Dear colleague,

Here is a worked problem on a floating-gate NAND cell that you program with a staircase of 1 V steps. Your threshold-voltage readings give the tunnel current averaged over a pulse, and I shall derive the factor by which the current at the start of the pulse exceeds that average.

THE PROBLEM

Take a model cell with two capacitors. The floating gate couples to the control gate through C_g, and to the channel through C_ox = εS/t_ox, where S is the area of the tunnel oxide, t_ox its thickness and ε = ε_r ε₀ its permittivity. The total capacitance is C_T = C_g + C_ox, and the control-gate coupling ratio is a = C_g/C_T. At an oxide field E > 0, electrons tunnel from the channel to the floating gate with a current density of magnitude given by the Fowler–Nordheim law,

J(E) = A_FN E² exp(−B/E).   (1)

The following cell parameters are all assumed, so the numerical results belong to this model cell:

Oxide thickness: t_ox = 8 nm
Relative permittivity: ε_r = 4
Tunnel area S: a square of side 100 nm
Coupling ratio: a = 0.6
Prefactor: A_FN = 10⁻⁶ A/V²
Field constant: B = 250 MV/cm

You apply rectangular pulses of length T = 10 µs to the control gate. Pulse number n has the height V_n = V₁ + (n − 1)D, with V₁ = 14 V and the step D = 1 V. The floating gate is neutral before the first pulse.

My premises are these. The channel stays at 0 V, and work-function differences and band bending are set to zero. The oxide field is uniform, and the stored charge is a continuous variable. Every electron that enters the oxide reaches the floating gate and stays there, and no charge moves between pulses. The capacitances, A_FN and B are constant. I call the staircase steady when the oxide field has the same value at the start of each pulse.

(a) Find the threshold shift per pulse and the average tunnel current in the steady staircase.

(b) Linearise the tunnelling exponent about the field that carries the average current, holding the prefactor at its value there. Derive the ratio of initial to average current in a steady pulse, and evaluate it.

(c) In that approximation, find the pulse from which the initial current is within 1 % of its steady value, and the time in which a steady pulse delivers half its charge.

(d) Compare the ratio with the one that follows from law (1) without linearisation.

(e) Find how the peak current changes if you halve both the step and the pulse length.

THE SOLUTION

(a) Charge balance and average current

Let Q be the charge on the floating gate, which becomes negative during programming, and V the control-gate voltage. The floating gate has the potential aV + Q/C_T, so the oxide field is

E = (aV + Q/C_T)/t_ox.   (2)

During a pulse V is constant and dQ/dt = −SJ. Since C_T = C_ox/(1 − a), differentiation of (2) gives

dE/dt = −kJ,   with k = S/(C_T t_ox) = (1 − a)/ε.   (3)

From the end of one pulse to the start of the next, Q is unchanged and the pulse height grows by D. The field therefore gains

ΔE = aD/t_ox.   (4)

With our data, ε = 3.54 × 10⁻¹³ F/cm, C_ox = 4.43 × 10⁻¹⁷ F, C_T = 1.11 × 10⁻¹⁶ F and C_g = 6.64 × 10⁻¹⁷ F. The two constants that govern the field are k = 1.13 × 10¹² cm/F and ΔE = 0.750 MV/cm.

In a steady staircase the field must lose during each pulse what it gains at each step. Write J_av for the current density averaged over the pulse length T. Integration of (3) over a pulse gives kJ_av T = ΔE, so that

J_av = ΔE/(kT) = εaD/[(1 − a)t_ox T].   (5)

The charge of the electrons delivered in one pulse has the magnitude SJ_av T = C_T t_ox ΔE = C_g D.

I define the threshold voltage V_T as the control-gate voltage that brings the floating gate to a fixed potential during a read. By (2), a change δQ of the charge shifts it by −δQ/(aC_T) = −δQ/C_g. A steady pulse has δQ = −C_g D, so it raises the threshold by the step D, here 1 V. Neither this result nor (5) has used the form of the tunnelling law.

The numbers are

J_av = (7.50 × 10⁵ V/cm)/[(1.13 × 10¹² cm/F) × (1.00 × 10⁻⁵ s)] = 0.0664 A/cm²,

where the units combine as F V/(cm² s) = A/cm². The average current is I_av = SJ_av = 6.64 pA. Each pulse delivers a charge of magnitude 6.64 × 10⁻¹⁷ C, or about 410 electrons.

(b) The ratio of initial to average current

The reference field E₀ is defined by J(E₀) = J_av. It is unique, because (1) increases monotonically from zero without bound. Put y = B/(2E₀) and take the square root of (1). This gives

y exp(y) = (B/2)√(A_FN/J_av).

The right side is the pure number 4.85 × 10⁵, and y is its Lambert W function, y = 10.72. Hence E₀ = B/(2y) = 11.66 MV/cm.

Around this field the exponent obeys the identity

−B/E = −B/E₀ + B(E − E₀)/E₀² − B(E − E₀)²/(E₀²E).

The linearisation consists of dropping the last term and replacing the prefactor A_FN E² by A_FN E₀². The tunnelling law then becomes

J = J_av exp[s(E − E₀)/ΔE],   (6)

with the dimensionless step

s = BΔE/E₀² = aDB/(t_ox E₀²).   (7)

By (6), each voltage step multiplies the current by exp(s).

To solve for the transient, I use the reciprocal current u = J_av/J. Equation (6) gives du/dE = −su/ΔE, and with (3) and (5) we obtain

du/dt = (s/ΔE) k u J = s k J_av/ΔE = s/T.

So u grows linearly in time. If u_n is its value at the start of pulse n, and t is counted from that start, then

u(t) = u_n + st/T.   (8)

The pulse ends with u = u_n + s. The following step divides u by exp(s), so the next pulse starts at

u_(n+1) = (u_n + s) exp(−s).   (9)

In the steady staircase u_(n+1) and u_n have the same value u*. Equation (9) then reads u* exp(s) = u* + s, with the solution u* = s/[exp(s) − 1]. Since u rises throughout the pulse, the initial current density J_i = J_av/u* is also the peak. The peak-to-average ratio is therefore

R = J_i/J_av = [exp(s) − 1]/s.   (10)

Inserting u* into (8) gives the whole steady transient,

J(t) = J_i/(1 + t/τ),   with τ = T/[exp(s) − 1].   (11)

You can check the normalisation by averaging (11) over the pulse. The average is J_i (τ/T) ln(1 + T/τ), and since 1 + T/τ = exp(s), it equals J_i s/[exp(s) − 1] = J_av. The pulse ends at the current density J_f = J_i exp(−s).

For our cell,

s = (250 MV/cm) × (0.750 MV/cm)/(11.66 MV/cm)² = 1.379,

so that exp(s) = 3.971 and

R = 2.15.

The peak current density is J_i = 0.143 A/cm². The current starts each steady pulse at 14.3 pA, falls to half of that after τ = 3.37 µs, and ends at 3.60 pA, while its average is 6.64 pA.

The fields follow by inverting (6). The pulse starts at E_i = E₀ + (ΔE/s) ln R = 12.08 MV/cm and ends at E_f = E_i − ΔE = 11.33 MV/cm.

(c) Approach to the steady staircase, and timing of the charge

Subtract the fixed-point equation from (9). The difference u_n − u* is multiplied by exp(−s) at each pulse, so

u_n = u* + (u₁ − u*) exp[−(n − 1)s].   (12)

Because s > 0, the sequence tends to u* for any starting value. Your choice of V₁ thus sets the number of pulses needed to settle, and it drops out of the steady ratio (10).

The neutral cell starts at the field aV₁/t_ox = 10.5 MV/cm. Equation (6) gives u₁ = 8.45, to be compared with u* = 0.464. The initial current of pulse n, divided by its steady value, is u*/u_n, which here approaches 1 from below. It is within 1 % of 1 when u_n/u* − 1 ≤ 1/99. By (12), this requires

n − 1 ≥ (1/s) ln[99(u₁/u* − 1)] = 5.40.

The condition is first met in pulse number 7, whose height is 20 V.

For the timing within a steady pulse, integrate (11) up to the time t, multiply by S and divide by C_g. With SJ_av T = C_g D, the threshold shift accumulated since the start of the pulse is

δV_T(t) = (D/s) ln(1 + t/τ).   (13)

It reaches D/2 when 1 + t/τ = exp(s/2), that is, at the time

t_h = T [exp(s/2) − 1]/[exp(s) − 1] = T/[exp(s/2) + 1].   (14)

Here t_h = 3.34 µs, so half the charge arrives in the first 33 % of the pulse.

Equation (14) also lets you obtain the ratio from threshold readings. Cut a steady pulse short, and find the length t_h at which it shifts the threshold by D/2. Within the linearised law, s = 2 ln(T/t_h − 1), and (10) then gives R without a value for the area or for any capacitance.

(d) Comparison with the full tunnelling law

Equation (3) can also be integrated with (1) as it stands. The time derivative of exp(B/E) is

−(B/E²) exp(B/E) dE/dt = kA_FN B,

which is constant. The initial and final fields of any pulse are therefore related by

exp(B/E_f) − exp(B/E_i) = kA_FN BT.   (15)

The right side is the pure number 2.82 × 10⁹. In the steady staircase E_i = E_f + ΔE. With this substitution the left side is the integral of (B/E²) exp(B/E) over an interval of width ΔE starting at E_f. The integrand decreases with E, and the integral falls monotonically from infinity to zero as E_f grows, so there is one steady solution.

The staircase converges to this solution. Differentiation of (15) gives dE_f/dE_i = J(E_f)/J(E_i), which lies between 0 and 1. Each pulse with its following step thus brings the initial field closer to the steady value, without crossing it.

Solving (15) numerically for the steady staircase, I find E_f = 11.34 MV/cm and E_i = 12.09 MV/cm. Law (1) then gives a peak current density of 0.152 A/cm². The average is still given by (5), so

R_full = 2.28.

For this cell, formula (10) with the step parameter (7) lies 5.6 % below the full result.

The table follows the initial current, in units of the average (5), from the neutral cell onwards. The linearised column comes from (9). The last column comes from applying (15) and the step (4) in turn.

Pulse    Height (V)    Linearised    Full law
1        14            0.118         0.076
2        15            0.404         0.379
3        16            1.030         1.140
4        17            1.690         1.877
5        18            2.015         2.178
6        19            2.118         2.258
7        20            2.145         2.277
Steady                 2.154         2.283

You can keep the form (10) and still include the slope of the prefactor, by linearising the whole of ln J. Its derivative at E₀ is B/E₀² + 2/E₀, so (6) holds with s replaced by

s′ = s(1 + 2E₀/B) = 1.508.

The steps from (6) to (10) carry over unchanged and give the ratio 2.33. This lies 2.2 % above R_full, and for our cell it is the closer of the two linearised values.

(e) Half the step at the same ramp rate

Now take a step of 0.5 V and a pulse length of 5 µs. The quotient D/T is unchanged, so by (5) the average current is unchanged, and with it the reference field E₀. The threshold also rises at the same rate per unit of pulse time. By (7), the step parameter is halved, to 0.690.

Formula (10) can be written as the integral of exp(sx) over x from 0 to 1. This form shows that R increases with s and tends to 1 as s tends to zero, so a finer staircase at the same ramp rate has a lower peak. For the halved step, the factorisation exp(s) − 1 = [exp(s/2) − 1][exp(s/2) + 1] gives

R(s)/R(s/2) = [exp(s/2) + 1]/2 = 1.50,

where s is the value for the original staircase. The ratio becomes R(s/2) = 1.44, while (15), solved for the new step and pulse length, gives 1.49.

In the linearised model you therefore lower the peak current from 14.3 pA to 9.56 pA at the same average of 6.64 pA, and you need twice as many steady pulses for a given threshold shift.

The plot below shows the steady peak-to-average ratio against the step D, with the ramp rate held at D/T = 0.1 V/µs, so that the average current stays at 6.64 pA. All three curves tend to 1 for a fine staircase and rise ever more steeply as the step grows. Over the range shown, the result of the full law lies between the two linearised ones: formula (10) falls below it with s and lies above it with s′.

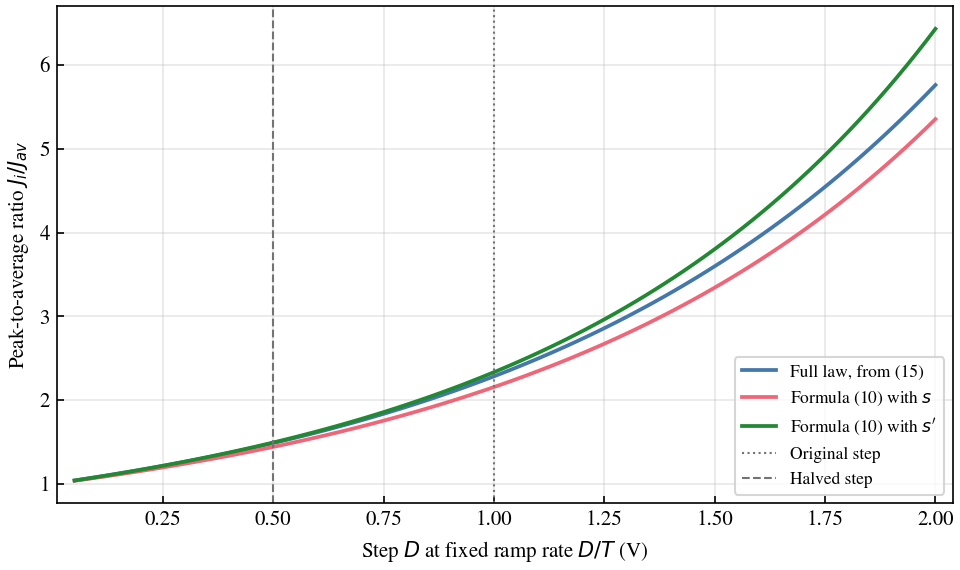

